\section*{The Phillips--Kleinman pseudopotential}

\subsection*{Premises}

The orthogonality of a valence orbital to the core can be replaced by an extra term in its eigenvalue equation. We derive that term from four premises, in Hartree atomic units (lengths in bohr, energies in hartree, $\hbar=1$). At each \textbf{Predict}, work out your answer before reading on.

\begin{enumerate}
\item[(A)] $F$ is a fixed, self-adjoint one-electron operator. If it contains a mean field, that field is built from the original orbitals and then kept unchanged. A valence orbital $\phi_v$ and a finite set of core orbitals $\phi_c$, also written $|c\rangle$, satisfy
\begin{equation}\label{eq:eigen}
F\phi_v=e_v\phi_v,\qquad F\phi_c=e_c\phi_c .
\end{equation}
\item[(B)] The core orbitals are orthonormal, $\phi_v$ is normalised, and $e_c<e_v$ for every $c$.
\item[(C)] $F$ acts on scalar functions or two-component spinors and is invariant under rotations and inversion. The core consists of complete shells. Each orbital is a real radial function $u(r)/r$ times a normalised angular function.
\item[(D)] The core orbitals decay faster than the valence orbital: $u_c(r)/u_v(r)\to0$ as $r\to\infty$.
\end{enumerate}

The operator identities of Steps 1 to 5 use (A) and (B), so they hold for a Schr\"odinger, Fock or Dirac operator that meets these two premises. Statements about radial functions and angular channels need (C), and the statement about the tail also needs (D).

\subsection*{Step 1. Orthogonality}

\textbf{Predict.} Evaluate $\langle c|F|\phi_v\rangle$ in two ways. What follows for the overlap $\langle c|\phi_v\rangle$?

Acting to the right, $F$ gives $e_v\langle c|\phi_v\rangle$. Being self-adjoint, it can also act to the left, giving $e_c\langle c|\phi_v\rangle$. Subtraction yields
\begin{equation}\label{eq:orth}
(e_v-e_c)\langle c|\phi_v\rangle=0,\qquad\text{so}\qquad \langle c|\phi_v\rangle=0,
\end{equation}
because the energies differ. If a nodeless core orbital has the same angular function as $\phi_v$, this reads $\int_0^\infty u_cu_v\,dr=0$, and $u_v$ must change sign. Orthogonality thus forces a radial node on the valence orbital.

\subsection*{Step 2. The pseudo-orbital}

To gain the freedom to remove such nodes, add core orbitals with arbitrary complex coefficients:
\begin{equation}\label{eq:chi}
\chi=\phi_v+\sum_c a_c\phi_c .
\end{equation}

\textbf{Predict.} Can $a_c$ and $\phi_v$ be recovered from the pseudo-orbital $\chi$ and the core orbitals?

Take the scalar product of \eqref{eq:chi} with one core orbital. The valence term vanishes by \eqref{eq:orth}, and orthonormality selects one term of the sum. With the core projector $P=\sum_c|c\rangle\langle c|$ and its complement $Q=1-P$,
\begin{equation}\label{eq:coef}
a_c=\langle c|\chi\rangle,\qquad \phi_v=Q\chi .
\end{equation}
Both are recovered by projection.

\subsection*{Step 3. The equation for the pseudo-orbital}

\textbf{Predict.} Apply $F-e_v$ to $\chi$. What operator must be added to cancel the remainder?

By \eqref{eq:eigen} the valence part is annihilated and each core part is multiplied by $e_c-e_v$:
\begin{equation}\label{eq:rest}
(F-e_v)\chi=\sum_c(e_c-e_v)\,a_c\phi_c
=-\sum_c(e_v-e_c)\,|c\rangle\langle c|\chi\rangle .
\end{equation}
The second equality uses \eqref{eq:coef} and turns the remainder into a linear operator acting on $\chi$. Define, for a real energy $E$,
\begin{equation}\label{eq:vpk}
V^{\mathrm{PK}}(E)=\sum_c(E-e_c)\,|c\rangle\langle c| .
\end{equation}
Moving the remainder to the left gives the Phillips--Kleinman equation,
\begin{equation}\label{eq:pk}
\Bigl[F+\sum_c(e_v-e_c)\,|c\rangle\langle c|\Bigr]\chi=e_v\chi .
\end{equation}
The pseudopotential is the potential contained in $F$ plus the added term $V^{\mathrm{PK}}(e_v)$. The coefficients $a_c$ do not appear in the operator, so every function of the form \eqref{eq:chi} solves the same equation with the same eigenvalue.

\subsection*{Step 4. The spectrum}

\textbf{Predict.} If all these functions share one eigenvalue, where have the core levels gone?

Equation \eqref{eq:eigen} and self-adjointness give $FP=PF=\sum_ce_c|c\rangle\langle c|$. Hence $F$ commutes with $Q$, and $F=QFQ+\sum_ce_c|c\rangle\langle c|$. Adding \eqref{eq:vpk} cancels the core energies:
\begin{equation}\label{eq:block}
H(E)\equiv F+V^{\mathrm{PK}}(E)=QFQ+EP .
\end{equation}
Every core level has moved to $E$, while $H(E)$ acts as $F$ on functions orthogonal to the core. At $E=e_v$ the core orbitals are degenerate with $\phi_v$, which explains why the $a_c$ are free.

For the converse, let $\chi$ be any solution of \eqref{eq:pk} and apply $Q$. Since $QV^{\mathrm{PK}}=0$, we obtain $F(Q\chi)=e_v(Q\chi)$. A solution therefore either lies wholly in the core space or projects onto an eigenfunction of $F$ with energy $e_v$.

\subsection*{Step 5. Sign and energy dependence}

\textbf{Predict.} Can the added term lower the energy of any state?

For any normalisable $\psi$,
\begin{equation}\label{eq:pos}
\langle\psi|V^{\mathrm{PK}}(e_v)|\psi\rangle=\sum_c(e_v-e_c)\,\bigl|\langle c|\psi\rangle\bigr|^2\ge0,
\end{equation}
because each energy difference is positive by (B). The term is repulsive in this sense, and its expectation value vanishes precisely when $\psi$ is orthogonal to the core. It is also nonlocal: its action at one point depends on the integrals $\langle c|\psi\rangle$.

\textbf{Predict.} Does the operator built for $e_v$ also serve a pseudo-orbital of another valence level?

Let $\phi_{v'}$ be an eigenfunction of $F$ orthogonal to the core, with $e_{v'}\ne e_v$, and put $\chi'=\phi_{v'}+\sum_ca'_c\phi_c$. From \eqref{eq:block},
\begin{equation}\label{eq:edep}
\bigl[H(e_v)-e_{v'}\bigr]\chi'=(e_v-e_{v'})\sum_ca'_c\phi_c .
\end{equation}
The right side is nonzero unless all $a'_c$ vanish. Thus $H(e_v)$ retains the eigenvalue $e_{v'}$, but with the original orbital and its nodes. To admit a core admixture at that level we must use $V^{\mathrm{PK}}(e_{v'})$. The added term is energy dependent, with
\begin{equation}\label{eq:dvde}
\frac{\partial V^{\mathrm{PK}}}{\partial E}=P .
\end{equation}

\subsection*{Step 6. Angular selectivity}

\textbf{Predict.} If the core contains $s$ and $p$ shells and no others, what does the added term do to a $d$ function?

Take $F$ spin-free first. By (C), the energy $e_{nl}$ and radial function $u_{nl}$ of a shell are independent of $m$. The sum over a complete shell then produces the angular projector $\Pi_l=\sum_m|Y_{lm}\rangle\langle Y_{lm}|$, where the $Y_{lm}$ are spherical harmonics:
\begin{equation}\label{eq:channel}
V^{\mathrm{PK}}(E)=\sum_lV_l\,\Pi_l,\qquad
V_l=\sum_{n\in\text{core}}(E-e_{nl})\,|u_{nl}\rangle\langle u_{nl}| .
\end{equation}
Each channel is repelled by the core shells of its own $l$. A channel without core shells has $V_l=0$, so the term annihilates the $d$ function.

With spin--orbit coupling, the shells carry labels $nlj$. Summing over $m_j$ gives, in the same way,
\begin{equation}\label{eq:lj}
V^{\mathrm{PK}}(E)=\sum_{l,j}V_{lj}\,\Pi_{lj},\qquad
V_{lj}=\sum_{n\in\text{core}}(E-e_{nlj})\,|u_{nlj}\rangle\langle u_{nlj}| ,
\end{equation}
where $\Pi_{lj}$ projects onto the spinor harmonics of given $l$ and $j$. For $l>0$, the channels $j=l+\tfrac12$ and $j=l-\tfrac12$ each receive their own radial operator.

\subsection*{Step 7. Normalisation and the tail}

\textbf{Predict.} Far from the nucleus, $\chi$ approaches $\phi_v$. Does this survive normalisation?

All cross terms in the norm vanish by orthogonality, so
\begin{equation}\label{eq:norm}
\langle\chi|\chi\rangle=1+\sigma,\qquad \sigma=\sum_c|a_c|^2,\qquad
\tilde\chi=\frac{\chi}{\sqrt{1+\sigma}} .
\end{equation}
Admix core orbitals with the same angular function as $\phi_v$. The radial function of $\chi$ is then $w=u_v+\sum_ca_cu_c$, and that of $\tilde\chi$ is $\tilde w=w/\sqrt{1+\sigma}$. Premise (D) gives $w/u_v\to1$, and therefore
\begin{equation}\label{eq:tail}
\lim_{r\to\infty}\frac{\tilde w(r)}{u_v(r)}=\Bigl(1+\sum_c|a_c|^2\Bigr)^{-1/2}.
\end{equation}
Any nonzero admixture lowers the tail amplitude, and the tail density falls by the factor $1/(1+\sigma)$. By \eqref{eq:dvde} and \eqref{eq:coef}, this loss is tied to the energy dependence:
\begin{equation}\label{eq:link}
\Bigl\langle\tilde\chi\Bigm|\frac{\partial V^{\mathrm{PK}}}{\partial E}\Bigm|\tilde\chi\Bigr\rangle
=\frac{\sigma}{1+\sigma}=1-\frac{1}{1+\sigma}.
\end{equation}

The same expansion gives the two parts of the energy:
\begin{equation}\label{eq:balance}
\langle\tilde\chi|F|\tilde\chi\rangle=\frac{e_v+\sum_c|a_c|^2e_c}{1+\sigma},\qquad
\langle\tilde\chi|V^{\mathrm{PK}}(e_v)|\tilde\chi\rangle=\frac{\sum_c|a_c|^2(e_v-e_c)}{1+\sigma}.
\end{equation}
Their sum is $e_v$. The repulsion restores the energy by which the core admixture lowers the expectation value of $F$.

\subsection*{Illustration: sodium $3s$ over $1s$ and $2s$}

Represent sodium by a nonrelativistic one-electron model with nuclear charge $Z=11$ and an assumed screened potential of Hulth\'en form. In the $s$ channel,
\begin{equation}\label{eq:model}
F=-\frac12\frac{d^2}{dr^2}+U(r),\qquad U(r)=-\frac{Z\delta}{e^{\delta r}-1},
\end{equation}
with an assumed screening constant $\delta=2$ bohr$^{-1}$. All numbers below belong to this model. By \eqref{eq:channel}, a $2p$ core shell does not act on $s$ functions, so the core sum runs over $1s$ and $2s$.

\paragraph{The orbitals.} Put $y=e^{-\delta r}$, $g=2Z/\delta$, and write the eigenvalue as $-\delta^2\beta^2/2$ with $\beta>0$. Since $d/dr=-\delta\,y\,d/dy$, the radial equation becomes
\begin{equation}
\Bigl(y\frac{d}{dy}\Bigr)^2u+\frac{gy}{1-y}\,u=\beta^2u .
\end{equation}
The form $u=y^\beta(1-y)G(y)$, with $G$ a polynomial, vanishes at $r=0$ and as $r\to\infty$. Substitution gives
\begin{equation}
y(1-y)G''+\bigl[2\beta+1-(2\beta+3)y\bigr]G'+(g-2\beta-1)G=0 .
\end{equation}
For $G=\sum_kp_ky^k$ with $p_0=1$, comparing powers yields
\begin{equation}\label{eq:rec}
p_{k+1}=\Bigl[1-\frac{g}{(k+1)(k+1+2\beta)}\Bigr]p_k .
\end{equation}
The series ends at degree $n-1$ when $g=n(n+2\beta)$, so
\begin{equation}\label{eq:orbitals}
\beta_n=\frac{g-n^2}{2n},\qquad e_n=-\frac{\delta^2\beta_n^2}{2},\qquad
u_n=N_n\,y^{\beta_n}(1-y)\,G_n(y),
\end{equation}
with $N_n>0$ fixed by $\int_0^\infty u_n^2\,dr=1$. The recurrence gives $G_1=1$ and
\begin{equation}\label{eq:polys}
G_2=1-1.444\,y,\qquad G_3=1-5.600\,y+5.950\,y^2 .
\end{equation}
Thus $u_1$ has no node, $u_2$ has one at 0.184 bohr, and $u_3$ has two, at 0.177 and 0.715 bohr. These are the $1s$, $2s$ and $3s$ orbitals. Because $\beta_1>\beta_2>\beta_3>0$, the energies are ordered as (B) requires and (D) holds.

\paragraph{The coefficients.} Write $w=a_1u_1+a_2u_2+a_3u_3$ with $a_3=1$.

\textbf{Predict.} Two coefficients are free. To what order can $w$ be made to vanish at the nucleus?

Near the origin $U=-Z/r+U_0+U_1r+\dots$, with $U_0=Z\delta/2$ and $U_1=-Z\delta^2/12$. Matching powers in $u_n''=2(U-e_n)u_n$ gives
\begin{equation}
u_n=s_n\bigl[r-Zr^2+d_3r^3+d_4r^4+O(r^5)\bigr],
\end{equation}
where $s_n=N_n\delta\,G_n(1)$ is the slope at the origin and
\begin{equation}
d_3=\frac{Z^2+U_0-e_n}{3},\qquad d_4=\frac{U_1-Zd_3-Z(U_0-e_n)}{6}.
\end{equation}
The coefficients in the bracket through $r^4$ are at most linear in $e_n$. The two conditions $\sum_na_ns_n=0$ and $\sum_na_ns_ne_n=0$ therefore remove all four powers and leave $w=O(r^5)$. We choose this admixture. Eliminating one unknown at a time gives
\begin{equation}\label{eq:achoice}
a_1=\frac{s_3}{s_1}\,\frac{e_3-e_2}{e_2-e_1},\qquad
a_2=-\frac{s_3}{s_2}\,\frac{e_3-e_1}{e_2-e_1}.
\end{equation}
In atomic units the values are:

\begin{center}
\begin{tabular}{cccccc}
orbital & $\beta_n$ & $e_n$ & $N_n$ & $s_n$ & $a_n$\\
\hline
$1s$ & 5.000 & -50.0000 & 36.33 & 72.66 & 0.0149\\
$2s$ & 1.750 & -6.1250 & 27.04 & −24.03 & 0.3812\\
$3s$ & 0.333 & -0.2222 & 2.990 & 8.074 & 1
\end{tabular}
\end{center}

\textbf{Predict.} Has $w$ any node left?

The function $w/(1-y)$ is a sum of six powers of $y$. In increasing order their exponents are $\beta_3$, $\beta_3+1$, $\beta_2$, $\beta_3+2$, $\beta_2+1$, $\beta_1$, and their coefficients have signs $+,-,+,+,-,+$. Descartes' rule of signs, which holds for real exponents, allows at most four positive zeros counted with multiplicity. Since $w=O(r^5)$, all four lie at $y=1$, the nucleus. Hence $w$ is nodeless for $r>0$.

\paragraph{Energy and tail.} The added term raises the $1s$ level by 49.778 hartree and the $2s$ level by 5.903 hartree. Equation \eqref{eq:balance} gives $\langle F\rangle=-0.9806$ hartree and $\langle V^{\mathrm{PK}}\rangle=0.7584$ hartree. Their sum, -0.2222 hartree, is the $3s$ eigenvalue.

\textbf{Predict.} Use the last column of the table to find the factor by which the tail is lowered.

The squared coefficients sum to $\sigma=0.1455$, so \eqref{eq:tail} gives
\begin{equation}
\lim_{r\to\infty}\frac{\tilde w}{u_3}=(1+\sigma)^{-1/2}=0.9343.
\end{equation}
Direct evaluation of $\tilde w/u_3$ gives 1.3683 at 1 bohr, 0.9464 at 2 bohr and 0.9344 at 4 bohr. The probability of finding the electron beyond 4 bohr falls from 0.0323 for $u_3$ to 0.0282 for $\tilde w$. The normalised, nodeless pseudo-orbital of this model has the $3s$ energy, while its asymptotic amplitude is lower by 6.6\% and its asymptotic density by 12.7\%.

The $3s$ orbital $u_3$ and the normalised pseudo-orbital $\tilde w$ are compared in the figure, for $Z=11$ and $\delta=2$ bohr$^{-1}$, together with the core admixture $a_1u_1+a_2u_2$. Near the nucleus the admixture cancels the oscillation of $u_3$, so $\tilde w$ rises smoothly from zero, without the nodes at 0.177 and 0.715 bohr. Beyond about 2 bohr the admixture has almost died out, and $\tilde w$ follows $u_3$ with an amplitude lowered by a factor that tends to 0.9343.

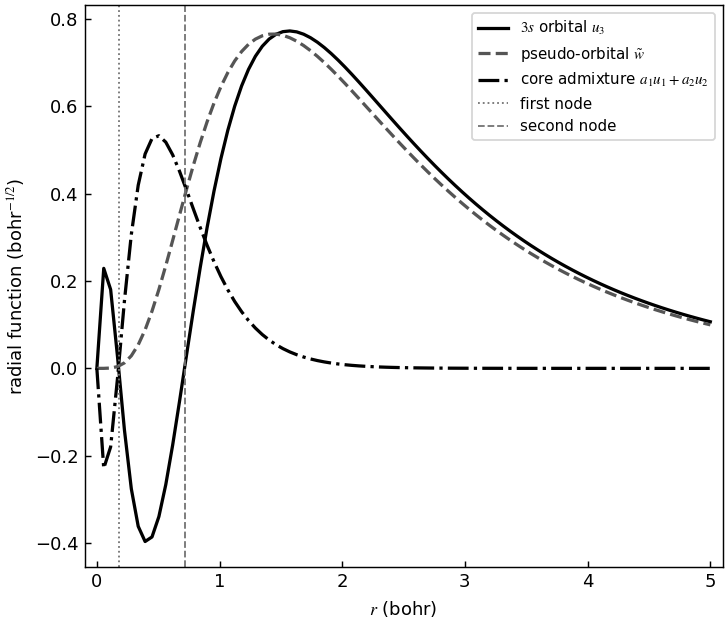

